# Valence and core radius of a simple metal from its first-order energy

Taken to first order in an empty-core potential, the total energy gives a simple metal an equation of state with two parameters, the valence $Z$ and the core radius $r_c$. The inverse problem is to find both from the lattice constant and the bulk modulus at zero pressure, together with the errors they inherit from these data.

## Model and conventions

Formulas are in Hartree atomic units, $\hbar=m_e=e^2/4\pi\epsilon_0=1$, with lengths in bohr and energies in hartree. The zero of energy is that of ions and valence electrons at rest and infinitely far apart. The subscript 0 marks zero pressure, so that $a_0$ is a lattice constant. The results hold under four premises.

1. The ions are point charges $Z$ at rest on a bcc lattice of cubic lattice constant $a$, at zero temperature. The volume per ion is $\Omega=a^3/2=4\pi R^3/3$. The electron density is $n=Z/\Omega=3/(4\pi r_s^3)$, so that $R=Z^{1/3}r_s$. In the inversion $Z$ may be any positive real number.
2. An electron at distance $r$ from an ion feels the empty-core potential: $w(r)=0$ for $r<r_c$ and $w(r)=-Z/r$ for $r>r_c$.
3. The electrons keep the state of the uniform, spin-unpolarised gas, which means that the energy is taken to first order in the periodic potential. With $k_F=(9\pi/4)^{1/3}/r_s$, the kinetic and exchange energies per electron are the Fermi-gas values $3k_F^2/10$ and $-3k_F/4\pi$.
4. The correlation energy per electron is $-c/(r_s+b)$, with the assumed model parameters $c=$ 0.44 hartree bohr and $b=$ 7.8 bohr.

## Statements

**Statement 1 (energy).** The energy per electron is

$$\varepsilon(r_s)=\frac{A_k}{r_s^2}-\frac{A_x}{r_s}-\frac{c}{r_s+b}-\frac{\alpha Z^{2/3}}{r_s}+\frac{3r_c^2}{2r_s^3}.\tag{1}$$

Here $A_k=\frac{3}{10}(9\pi/4)^{2/3}=$ 1.105 and $A_x=\frac{3}{4\pi}(9\pi/4)^{1/3}=$ 0.4582, and the Madelung constant of the bcc lattice is $\alpha=$ 0.89593.

**Statement 2 (equilibrium).** Define $M=A_x+\alpha Z^{2/3}$ and

$$f(r_s)=Mr_s^2-2A_kr_s+\frac{c\,r_s^4}{(r_s+b)^2}.\tag{2}$$

The pressure and the bulk modulus are

$$P=\frac{\tfrac92r_c^2-f(r_s)}{4\pi r_s^6},\qquad B=\frac{f'(r_s)}{12\pi r_s^5}+2P.\tag{3}$$

For every $Z>0$ and $r_c>0$ the energy has a unique minimum $r_s=r_0$, at which

$$r_c^2=\tfrac29f(r_0),\tag{4}$$

$$6\pi B_0=D\equiv T_M+T_x-T_k+T_c.\tag{5}$$

The Madelung, exchange, kinetic and correlation terms are

$$T_M=\frac{\alpha Z^{2/3}}{r_0^4},\quad T_x=\frac{A_x}{r_0^4},\quad T_k=\frac{A_k}{r_0^5},\quad T_c=\frac{c\,(r_0+2b)}{r_0^2(r_0+b)^3}.$$

**Statement 3 (inversion).** Let $R_0=(3/8\pi)^{1/3}a_0$ exceed $R_*=A_k/\sqrt{\alpha A_x}=$ 1.72 bohr. Then every $B_0>0$ corresponds to a unique pair $(Z,r_c)$. The valence is the root of (5) with $r_0=R_0Z^{-1/3}$, and the core radius follows from (4).

**Statement 4 (errors).** To first order, changes of the data $a_0$ and $B_0$ and of the assumed $c$ shift the solution by

$$\delta\ln Z=\frac{p\,\delta\ln a_0+\delta\ln B_0-\gamma\,\delta\ln c}{s},\tag{6}$$

$$\delta\ln r_c=u\,\delta\ln a_0+t\,\delta\ln Z+q\,\delta\ln c.\tag{7}$$

With $\theta=T_M/D$ and $\kappa=2+3r_0/(r_0+b)-r_0/(r_0+2b)$, the coefficients are

$$p=\frac{4T_M+4T_x-5T_k+\kappa T_c}{D},\qquad s=\frac{p+2\theta}{3},\qquad \gamma=\frac{T_c}{D},$$

$$u=\frac{2Dr_0^6}{9r_c^2},\qquad t=-\frac{u(1-\theta)}{3},\qquad q=\frac{c\,r_0^4}{9r_c^2(r_0+b)^2}.$$

For fixed $c$ and independent relative standard errors $\rho_a$ of $a_0$ and $\rho_B$ of $B_0$, the standard errors and the covariance of the parameters are

$$\begin{aligned}\left(\frac{\sigma_Z}{Z}\right)^2&=\frac{p^2\rho_a^2+\rho_B^2}{s^2},\\ \left(\frac{\sigma_{r_c}}{r_c}\right)^2&=\left(u+\frac{tp}{s}\right)^2\rho_a^2+\frac{t^2}{s^2}\rho_B^2,\\ \operatorname{cov}(\ln Z,\ln r_c)&=\frac ps\left(u+\frac{tp}{s}\right)\rho_a^2+\frac{t}{s^2}\rho_B^2.\end{aligned}\tag{8}$$

**Statement 5 (what the data leave open).** Replace the empty core by any local potential $w$ that is integrable near the origin and equals $-Z/r$ beyond a finite radius. Equation (1) then holds with

$$r_c^2=\frac{1}{2\pi Z}\int\left[w(r)+\frac Zr\right]d^3r.\tag{9}$$

Potentials with the same $Z$ and the same value of this integral have the same equation of state.

## The inverse problem

### Data

The readings below are made for the exercise. They describe a model bcc metal of the kind of caesium, and everything inferred from them belongs to that model. Their errors are independent, and the applied pressure $P_1$ is taken as free of error.

| Quantity | Reading | Standard error |
|---|---|---|
| Lattice constant $a_0$ at zero pressure | 6.05 Å | 0.01 Å |
| Bulk modulus $B_0$ at zero pressure | 2.05 GPa | 0.10 GPa |
| Lattice constant $a_1$ at $P_1=$ 1.0 GPa | 5.47 Å | 0.01 Å |

The first two readings are to yield $Z$ and $r_c$ with their errors. The third is kept back to test the result.

### Both parameters free

The lattice constant gives $R_0=$ 5.629 bohr. This exceeds $R_*$, so Statement 3 applies. In atomic units the bulk modulus is 6.97 × 10⁻⁵ hartree/bohr³. The root of (5) is $Z=$ 1.018, with $r_0=$ 5.597 bohr, and (4) then gives $r_c=$ 2.699 bohr.

At this solution $\theta=$ 0.703, $p=$ 3.75, $s=$ 1.72, $u=$ 1.23 and $t=$ −0.122. Inserting (6) into (7) gives the sensitivities, each being the relative change of a parameter per relative change of a reading:

| Parameter | Sensitivity to $a_0$ | Sensitivity to $B_0$ |
|---|---|---|
| $Z$ | $p/s=$ 2.18 | $1/s=$ 0.582 |
| $r_c$ | $u+tp/s=$ 0.966 | $t/s=$ −0.0708 |

The relative errors of the readings are $\rho_a=$ 0.17 % and $\rho_B=$ 4.9 %. With (8) the result is

- $Z=$ 1.018 ± 0.029,
- $r_c=$ 1.4282 ± 0.0054 Å.

The bulk modulus supplies 98 % of the variance of $Z$ and 82 % of the variance of $r_c$. A reading of $B_0$ that is too high raises $Z$ and lowers $r_c$, and the correlation coefficient of the two parameters is −0.85.

The relative error of the core radius is smaller than that of the valence by a factor of 7.5. The weak response of $r_c$ to $B_0$ follows from (2) and (4). The Madelung part of $f(r_0)$ is $\alpha Z^{2/3}r_0^2=\alpha R_0^2$, which the lattice constant fixes whatever the valence. An error in $Z$ therefore reaches $r_c$ through the three electron-gas terms alone, and this is the origin of the factor $1-\theta$ in $t$.

The linearisation can be tested by solving (5) again with $B_0$ moved by one standard error. Raising $B_0$ increases $Z$ by 0.0285, and lowering it decreases $Z$ by 0.0292. Equation (6) gives 0.0289 for both, and the larger of its relative deviations from these two values is 1.2 %.

### Whole-number valence

Now add the premise that $Z$ is a whole number. For each candidate, the lattice constant fixes $r_0$, and (4) and (5) give the core radius and the bulk modulus:

| $Z$ | $r_0$ (bohr) | $r_c$ (bohr) | $B_0$ (GPa) |
|---|---|---|---|
| 1 | 5.629 | 2.705 | 1.99 |
| 2 | 4.468 | 2.531 | 6.77 |
| 3 | 3.903 | 2.472 | 14.26 |

The modulus for $Z=2$ lies above the reading by 47 times the standard error of that reading. It grows further with $Z$, as the proof of Statement 3 shows. The data thus select $Z=1$, which is within one standard error of the free solution.

With $Z$ fixed, the lattice constant suffices to determine the core radius, and (7) reduces to $\sigma_{r_c}/r_c=u\rho_a$ with $u=$ 1.23. The result is

$r_c=$ 2.7047 ± 0.0055 bohr, or 1.4312 ± 0.0029 Å.

The equilibrium electron density is $n=2/a_0^3=$ 9.03 × 10²¹ cm⁻³, and the terms of (1) take these values:

| Term | Energy per electron (eV) |
|---|---|
| Kinetic | 0.949 |
| Exchange | -2.215 |
| Correlation | -0.892 |
| Madelung | -4.331 |
| Core, $\varepsilon_{\rm core}=3r_c^2/2r_0^3$ | 1.674 |
| Total, $\varepsilon_0$ | -4.814 |

Because $\varepsilon$ is stationary in $r_s$, the shift of $r_0$ drops out of the first-order change of the total. What remains is $\delta\varepsilon_0=2\varepsilon_{\rm core}\,\delta\ln r_c$, so the standard error of $\varepsilon_0$ is $2\varepsilon_{\rm core}u\rho_a=$ 0.007 eV.

### Two tests of the solution

For $Z=1$ the value of $B_0$ is a prediction. Setting $\delta\ln Z=0$ in (6), at fixed $c$, gives $\delta\ln B_0=-p\,\delta\ln a_0$, so the prediction is 1.990 ± 0.012 GPa. The reading differs from it by 0.60 standard errors of the difference, the two errors being added in quadrature.

The third reading has entered neither the choice of $Z$ nor the value of $r_c$. Solving the first of equations (3) for $P=P_1$ gives $r_s=r_1=$ 5.084 bohr, where the bulk modulus is $B_1=$ 4.91 GPa. To find the error of this prediction, eliminate $r_c$ with (4):

$$f(r_0)=f(r_1)+4\pi P_1r_1^6.$$

Differentiation at fixed $P_1$ gives $f'(r_0)\,\delta r_0=[f'(r_1)+24\pi P_1r_1^5]\,\delta r_1$. By the second of equations (3), the left side is $12\pi r_0^5B_0\,\delta r_0$ and the right side is $12\pi r_1^5B_1\,\delta r_1$. At fixed $Z$ the lattice constant is proportional to $r_s$, so

$$\frac{\delta a_1}{\delta a_0}=\frac{r_0^5B_0}{r_1^5B_1}.\tag{10}$$

With the model's moduli this ratio is 0.674, and the prediction is $a_1=$ 5.464 ± 0.007 Å. The reading differs from it by 0.46 standard errors of the difference. Both tests are met within one standard error.

The pressure curves for $Z=1$, 2 and 3 fan out under compression from a common zero at $a_0=$ 6.05 Å, rising more steeply the higher the valence. Each is the first of equations (3) plotted against the lattice constant, with the assumed $c$ and $b$ and with $r_c$ held at the value that $a_0$ fixes for that valence. The third reading, $a_1=$ 5.47 Å at 1.0 GPa, agrees with the curve for $Z=1$ and lies far below the other two.

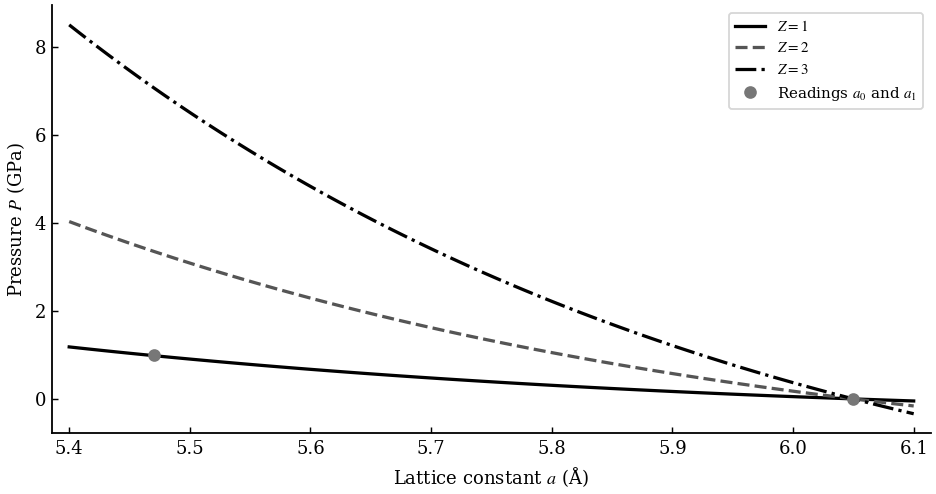

### Dependence on the assumed correlation energy

The errors above hold for the assumed $c$. Suppose that $c$ is raised by an assumed 20 % while the readings stay the same. With both parameters free, (6) changes $Z$ by −0.011, which is smaller in magnitude than its standard error. With $Z=1$, (7) has $q=$ 0.0372 and changes $r_c$ by 0.011 Å. This is 3.7 times the standard error that comes from the lattice constant. If $c$ is uncertain to that extent, it limits the knowledge of $r_c$ more than the reading of $a_0$ does.

## Proofs

### Proof of Statement 1

Premises 3 and 4 give the first three terms of (1). The rest is electrostatic. A uniform density has no Fourier component at reciprocal lattice vectors $\mathbf G\neq0$, so the Hartree and electron–ion energies reduce to their $G=0$ terms. Each of these diverges when taken alone, as does the ion–ion energy. Multiply all three interactions by $e^{-\mu r}$, and let $\mu\to0$ after adding them.

Per ion, the Hartree energy is

$$E_H=\frac{Zn}{2}\,\frac{4\pi}{\mu^2}=\frac{2\pi Z^2}{\Omega\mu^2}.$$

The electron–ion energy is

$$E_{ei}=-4\pi Zn\int_{r_c}^\infty re^{-\mu r}dr=-\frac{4\pi Z^2}{\Omega\mu^2}(1+\mu r_c)e^{-\mu r_c}=-\frac{4\pi Z^2}{\Omega\mu^2}+\frac{2\pi Z^2r_c^2}{\Omega}+O(\mu).$$

The ion–ion energy is $E_{ii}=\frac12Z^2\sum_{\mathbf L\ne0}e^{-\mu L}/L$, where $\mathbf L$ runs over the lattice vectors. Following Ewald's method, write

$$\frac{e^{-\mu r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2\tau^2-\mu^2/4\tau^2}\,d\tau$$

and cut the integral at an arbitrary $\tau=\eta>0$. The part with $\tau>\eta$ tends to $\operatorname{erfc}(\eta r)/r$ as $\mu\to0$ and is summed in real space. The part with $\tau<\eta$ has the Fourier transform

$$\frac{4\pi}{G^2+\mu^2}\,e^{-(G^2+\mu^2)/4\eta^2}$$

and is summed over $\mathbf G$ by Poisson's formula, with a factor $1/\Omega$. That sum includes the term $\mathbf L=0$, whose limit $2\eta/\sqrt\pi$ has to be subtracted. At $G=0$ the transform is $4\pi/\mu^2-\pi/\eta^2+O(\mu^2)$. Up to terms that vanish with $\mu$, therefore,

$$E_{ii}=\frac{2\pi Z^2}{\Omega\mu^2}-\frac{\alpha Z^2}{R},$$

$$\alpha=-\frac R2\left[\sum_{\mathbf L\ne0}\frac{\operatorname{erfc}(\eta L)}{L}+\frac{4\pi}{\Omega}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{2\eta}{\sqrt\pi}-\frac{\pi}{\eta^2\Omega}\right].\tag{11}$$

The bracket does not depend on where the integral was cut. Choosing $\eta$ proportional to $1/a$ makes each of its terms proportional to $1/a$, so $\alpha$ is a pure number.

In the bcc lattice the first six shells have $L^2/a^2=3/4,\ 1,\ 2,\ 11/4,\ 3,\ 4$ and hold 8, 6, 12, 24, 8, 6 vectors. The first eight reciprocal shells have $(Ga/2\pi)^2=2,4,\dots,16$ and hold 12, 6, 24, 12, 24, 8, 48, 6 vectors. These shells with $\eta a=5/2$ give the stated $\alpha$, and $\eta a=2$ or $3$ reproduces it to one part in a million.

In $E_H+E_{ei}+E_{ii}$ the terms in $1/\mu^2$ cancel. Dividing the remainder by $Z$ gives, per electron,

$$-\frac{\alpha Z}{R}+2\pi nr_c^2=-\frac{\alpha Z^{2/3}}{r_s}+\frac{3r_c^2}{2r_s^3},$$

which completes (1).

### Proof of Statement 2

Differentiating (1) at fixed $Z$ and $r_c$ gives

$$r_s^4\,\varepsilon'(r_s)=f(r_s)-\tfrac92r_c^2.\tag{12}$$

The volume per electron is $4\pi r_s^3/3$, so $P=-\varepsilon'/4\pi r_s^2$ and $B=-\frac13r_s\,dP/dr_s$. Inserting (12) yields both equations (3).

The quotient $f/r_s=Mr_s-2A_k+c\,r_s^3/(r_s+b)^2$ rises strictly from $-2A_k$ to infinity. Hence $f$ is negative up to a single zero, and beyond that zero it rises strictly and without bound. It takes the positive value $9r_c^2/2$ at a single point $r_0$. By (12), $\varepsilon$ falls before this point and rises after it, so $r_0$ is the unique minimum and obeys (4). Finally,

$$f'(r_s)=2Mr_s-2A_k+\frac{2c\,r_s^3(r_s+2b)}{(r_s+b)^3},$$

and setting $P=0$ in (3) gives $6\pi B_0=f'(r_0)/2r_0^5$, which is (5).

### Proof of Statement 3

At given $R_0$ the valence satisfies $Z^{2/3}=R_0^2/r_0^2$. The inequality of the arithmetic and geometric means and the condition $R_0>R_*$ give, for every $Z$,

$$Mr_0=A_xr_0+\frac{\alpha R_0^2}{r_0}\ge2R_0\sqrt{\alpha A_x}>2A_k.$$

It follows from (2) that $f(r_0)>0$, so (4) yields a positive core radius. The same inequality reads $T_M+T_x>2T_k$, which makes $D$ positive.

At fixed $Z$, the logarithmic derivatives of $T_M$, $T_x$, $T_k$ and $T_c$ with respect to $r_0$ are $-4$, $-4$, $-5$ and $-\kappa$. At fixed $r_0$, $T_M$ is proportional to $Z^{2/3}$ and $T_c$ is proportional to $c$. Thus

$$\delta\ln B_0=-p\,\delta\ln r_0+\tfrac23\theta\,\delta\ln Z+\gamma\,\delta\ln c.$$

Substituting $\delta\ln r_0=\delta\ln a_0-\frac13\delta\ln Z$ gives

$$\delta\ln B_0=-p\,\delta\ln a_0+s\,\delta\ln Z+\gamma\,\delta\ln c.\tag{13}$$

Since $\kappa>1$ and $T_M+T_x>2T_k$, we have $pD>3T_k+T_c>0$. Both $p$ and $\theta$ are therefore positive, and so is $s$. At fixed $a_0$ the modulus is then a strictly increasing function of $Z$.

As $Z\to0$, $r_0$ grows without bound and all four terms of $D$ vanish. As $Z\to\infty$, $r_0$ tends to zero and $T_M=\alpha R_0^2/r_0^6$ outgrows $T_k$, so $D\to\infty$. Every positive $B_0$ is thus reached at a single $Z$.

### Proof of Statement 4

Solving (13) for $\delta\ln Z$ gives (6). For the core radius, differentiate $\frac92r_c^2=f(r_0)$ and use $r_0f'(r_0)=2Dr_0^6$:

$$9r_c^2\,\delta\ln r_c=2Dr_0^6\,\delta\ln r_0+\tfrac23T_Mr_0^6\,\delta\ln Z+\frac{c\,r_0^4}{(r_0+b)^2}\,\delta\ln c.$$

Divide by $9r_c^2$ and substitute for $\delta\ln r_0$ as before. The coefficient of $\delta\ln Z$ becomes $-u/3+u\theta/3=t$, which proves (7).

At fixed $c$, equations (6) and (7) express $\delta\ln Z$ and $\delta\ln r_c$ as linear combinations of the independent errors $\delta\ln a_0$ and $\delta\ln B_0$. The coefficients are $(p/s,\ 1/s)$ and $(u+tp/s,\ t/s)$. In the mean of the squares and of the product of these combinations the cross terms vanish, which leaves (8).

### Proof of Statement 5

The potential $w$ enters the energy through $E_{ei}=n\int w(r)e^{-\mu r}d^3r$. Write $w=-Z/r+(w+Z/r)$. The first part gives the term $-4\pi Z^2/\Omega\mu^2$, which cancels as before. The second part vanishes beyond a finite radius, so its limit for $\mu\to0$ is $n\int(w+Z/r)\,d^3r$ per ion. Equating this to the empty-core value $2\pi Znr_c^2$ gives (9).

As an instance, take a flat well with $w=-\lambda Z/r_w$ inside a radius $r_w$ and $0\le\lambda\le1$. Equation (9) gives

$$r_c^2=r_w^2\left(1-\tfrac23\lambda\right).$$

For $Z=1$, the empty core of radius 1.43 Å and the continuous well ($\lambda=1$) of radius $\sqrt3\,r_c=$ 2.48 Å therefore fit the three readings equally well. Under premise 3, no further reading of pressure against volume can separate $r_w$ from $\lambda$.